Integrated diffusion coefficient of a line compound from tracer diffusivities and Gibbs energies

Conventions. A binary compound of A and B lies between two neighbouring phases. N_A and N_B are mole fractions, N_A + N_B = 1, and N without index means N_B. The B-poor neighbour has composition N₋ and the B-rich neighbour N₊, so that N₋ < N < N₊. All molar Gibbs energies G refer to one mole of atoms, unless a formula unit is named. Temperature and pressure are uniform, diffusion is one-dimensional along x, and the molar volume V per mole of atoms is the same constant in all phases. D_A* and D_B* are the tracer diffusivities in the compound. The interdiffusion coefficient D̃ is defined by J̃_B = −(D̃/V) ∂N/∂x, where J̃_B is the flux of B in the frame in which the fluxes of A and B add up to zero. The integrated coefficient is

Dint = ∫ D̃ dN, taken over the homogeneity range of the compound.

PROBLEM 1. The interdiffusion flux

Relative to the lattice, with vacancies in local equilibrium and the vacancy wind neglected, the fluxes are J_i = −(N_i D_i*/(V RT)) ∂μ_i/∂x for i = A, B. Express D̃ through the tracer diffusivities and the slope s = dG/dN.

Solution. The chemical potentials are the intercepts of the tangent to G(N):

μ_B = G + N_A s,  μ_A = G − N_B s.

Differentiation, with dG = s dN and dN_A = −dN, gives

dμ_B = N_A ds,  dμ_A = −N_B ds.  (1)

These satisfy the Gibbs–Duhem relation N_A dμ_A + N_B dμ_B = 0. In the frame of zero total flux,

J̃_B = J_B − N_B (J_A + J_B) = N_A J_B − N_B J_A.

Inserting the lattice fluxes and (1),

J̃_B = −(N_A N_B/(V RT)) (N_A D_B* + N_B D_A*) ∂s/∂x.

With the abbreviation

D_T = N_A D_B* + N_B D_A*,

comparison with the definition of D̃ yields

D̃ = D_T (N_A N_B/RT) ds/dN.  (2)

The factor (N_A N_B/RT) ds/dN is the thermodynamic factor. For an ideal solution ds/dN = RT/(N_A N_B), the factor is 1, and D̃ = D_T.

PROBLEM 2. A finite integral over a vanishing range

Near its composition N₀ the compound has G = G₀ + ½K(N − N₀)². The slope s runs from s₋ at the boundary with the B-poor neighbour to s₊ at the boundary with the B-rich one. Find Dint in the line-compound limit K → ∞ at fixed s₋ and s₊.

Solution. Here s = K(N − N₀), so the homogeneity range has the width (s₊ − s₋)/K, which tends to zero. By (2), D̃ is proportional to ds/dN = K, which grows without bound. Their product stays finite, as a change of variable from N to s shows:

Dint = ∫ D̃ dN = (1/RT) ∫ N_A N_B D_T ds, from s₋ to s₊.

At every s between these limits N = N₀ + s/K tends to N₀. The mole fractions may then be taken at N₀. For tracer diffusivities that are constant across the compound,

Dint = N_A N_B D_T (s₊ − s₋)/RT.  (3)

If the tracer diffusivities vary continuously with s, the same integral gives (3) with D_T replaced by its mean over s between s₋ and s₊.

PROBLEM 3. The step in slope from the Gibbs energies

Both neighbours are line compounds or pure elements without solubility, with Gibbs energies G₋ and G₊. The compound has the value G. Local equilibrium holds at both boundaries. Express s₊ − s₋ through the depth h of G below the chord that joins the neighbours.

Solution. In the limit of Problem 2 the Gibbs energy at a boundary differs from G₀ by ½s²/K, which tends to zero, so each phase is represented by a point in the diagram of G against N. At a boundary μ_A and μ_B are the same in both phases, hence both points lie on one common tangent. Its slope is

s₋ = (G − G₋)/(N − N₋) at the B-poor boundary,
s₊ = (G₊ − G)/(N₊ − N) at the B-rich boundary.

The chord evaluated at N, minus G, is

h = [(N₊ − N) G₋ + (N − N₋) G₊]/(N₊ − N₋) − G.  (4)

Bringing the difference of the slopes to a common denominator,

s₊ − s₋ = [(G₊ − G)(N − N₋) + (G₋ − G)(N₊ − N)]/((N − N₋)(N₊ − N)).

By (4) the numerator equals h (N₊ − N₋). Therefore

s₊ − s₋ = g h,  g = (N₊ − N₋)/((N − N₋)(N₊ − N)).  (5)

Since g is positive, s rises across the compound if h > 0, that is, if the compound lies below the chord.

PROBLEM 4. The integrated coefficient

Combine the results, and specialise them to a compound between the pure elements.

Solution. Inserting (5) into (3),

Dint = (N_A D_B* + N_B D_A*) N_A N_B (h/RT) (N₊ − N₋)/((N − N₋)(N₊ − N)).  (6)

Between pure elements N₋ = 0 and N₊ = 1, so g = 1/(N_B N_A), which cancels the product N_A N_B:

Dint = (N_A D_B* + N_B D_A*) h/RT.  (7)

With the elements as reference states, G₋ = G₊ = 0 in this case, and h is minus the Gibbs energy of formation per mole of atoms. Between other neighbours, h must be taken from their chord by (4). Adding a linear function of N to all Gibbs energies leaves h unchanged, so the choice of elemental reference states drops out.

PROBLEM 5. Growth of the layer

The compound grows as a single layer of thickness X between its two neighbours, which are uniform at N₋ and N₊ and carry no diffusion flux. Local equilibrium holds at both interfaces, and X = 0 at t = 0. Find X(t).

Solution. Let x point from the B-poor to the B-rich side. Inside the layer N is fixed in the line-compound limit, so nothing accumulates and the flux is uniform. B flows towards −x with magnitude j = (D̃/V) ∂N/∂x. Integration over the thickness gives

j X = Dint/V.

At the B-poor interface, conversion of the neighbour into the compound requires (N − N₋)/V moles of B per unit volume. At the B-rich interface, conversion releases (N₊ − N)/V. The two interfaces therefore advance into the neighbours at the speeds

v₋ = jV/(N − N₋),  v₊ = jV/(N₊ − N).

Their sum is the growth rate:

dX/dt = jV [1/(N − N₋) + 1/(N₊ − N)] = g Dint/X.

Integration from X = 0 gives

X²/2 = g Dint t = N_A N_B D_T g² (h/RT) t.  (8)

The geometric factor g enters twice: once through the driving force and once through the amount of B needed to move the interfaces.

PROBLEM 6. CoSi between Co₂Si and CoSi₂

Take A = Co and B = Si, and treat all three silicides as line compounds. A model couple of Co₂Si and CoSi₂ is held at 900 K. Its Gibbs energies of formation from the elements, per mole of formula units, are assumed to be −120 kJ/mol for Co₂Si, −100 kJ/mol for CoSi and −105 kJ/mol for CoSi₂. The tracer diffusivities in CoSi are assumed to be D_Co* = 0.02 nm²/s and D_Si* = 0.05 nm²/s, constant across the layer.

(a) Reduce (6) to this case.
(b) Find h and Dint.
(c) Find the difference of the silicon potential across the layer, and check it by reactions at the interfaces.
(d) Find the thickness after 3600 s.
(e) Compare Dint with that of CoSi grown as the single product between pure Co and pure Si, for the same tracer diffusivities and no mutual solubility.

Solution.

(a) The formulas give N₋ = 1/3, N = 1/2 and N₊ = 2/3. Hence g = (1/3)/((1/6)(1/6)) = 12, N_A N_B = 1/4 and D_T = (D_Co* + D_Si*)/2, so that

Dint = (3/2)(D_Co* + D_Si*) h/RT.  (9)

(b) Division by the number of atoms in the formula unit gives, per mole of atoms,

Co₂Si: G₋ = −40.0 kJ/mol
CoSi: G = −50.0 kJ/mol
CoSi₂: G₊ = −35.0 kJ/mol

CoSi lies midway between its neighbours in composition, so the chord value is the mean of G₋ and G₊, and

h = (G₋ + G₊)/2 − G = 12.5 kJ/mol.

With h/RT = 1.67, equation (9) gives

Dint = 0.175 nm²/s = 1.75 × 10⁻¹⁹ m²/s.

(c) By (1) at fixed N_A, the silicon potential rises from the Co₂Si side to the CoSi₂ side by

Δμ_Si = N_A (s₊ − s₋) = N_A g h = 75.0 kJ/mol.

This corresponds to a ratio of silicon activities exp(Δμ_Si/RT) = 2.25 × 10⁴.

For the check, measure μ_Si from pure silicon. Equilibrium of the reaction Co₂Si + Si → 2 CoSi at the first interface fixes μ_Si = −80.0 kJ/mol. Equilibrium of CoSi + Si → CoSi₂ at the second fixes μ_Si = −5.00 kJ/mol. The difference is again 75.0 kJ/mol. It equals minus the Gibbs energy of the reaction Co₂Si + CoSi₂ → 3 CoSi, which forms six moles of atoms.

(d) Equation (8) with g from (a) gives

X = 123 nm.

Since N − N₋ = N₊ − N, the two interfaces advance at equal speeds, and each neighbour supplies half of this thickness.

(e) Between the pure elements, the depth is −G = 50.0 kJ/mol, and (7) gives

Dint = 0.234 nm²/s,

which is 1.33 times the value in (b). The integrated coefficient thus depends on the neighbours as well as on the compound, even at fixed tracer diffusivities. Using −G in place of h in (9) would overstate Dint in the silicide couple by the factor 4.00.

The comparison in (e) rests on two different chords, drawn here in the diagram of G against N for the assumed Gibbs energies at 900 K. CoSi lies 12.5 kJ/mol below the chord from Co₂Si to CoSi₂, which is the middle section of the line without CoSi, but 50.0 kJ/mol below the chord between the pure elements. The line with CoSi joins neighbouring phases by their common tangents, and its kink at CoSi is the step s₊ − s₋ for the silicide couple.

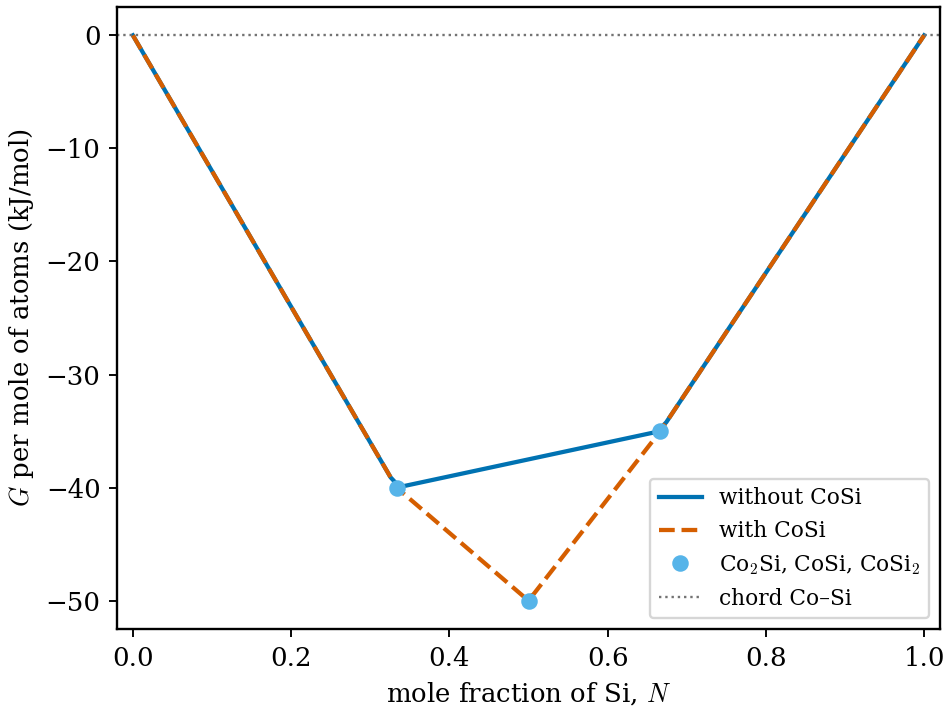

The numerical results belong to the model with the assumed energies and diffusivities. Relation (9) holds for CoSi under the stated premises: line compounds, local equilibrium at the interfaces, equal and constant molar volume per mole of atoms, vacancies in local equilibrium, no vacancy wind, and tracer diffusivities constant across the layer.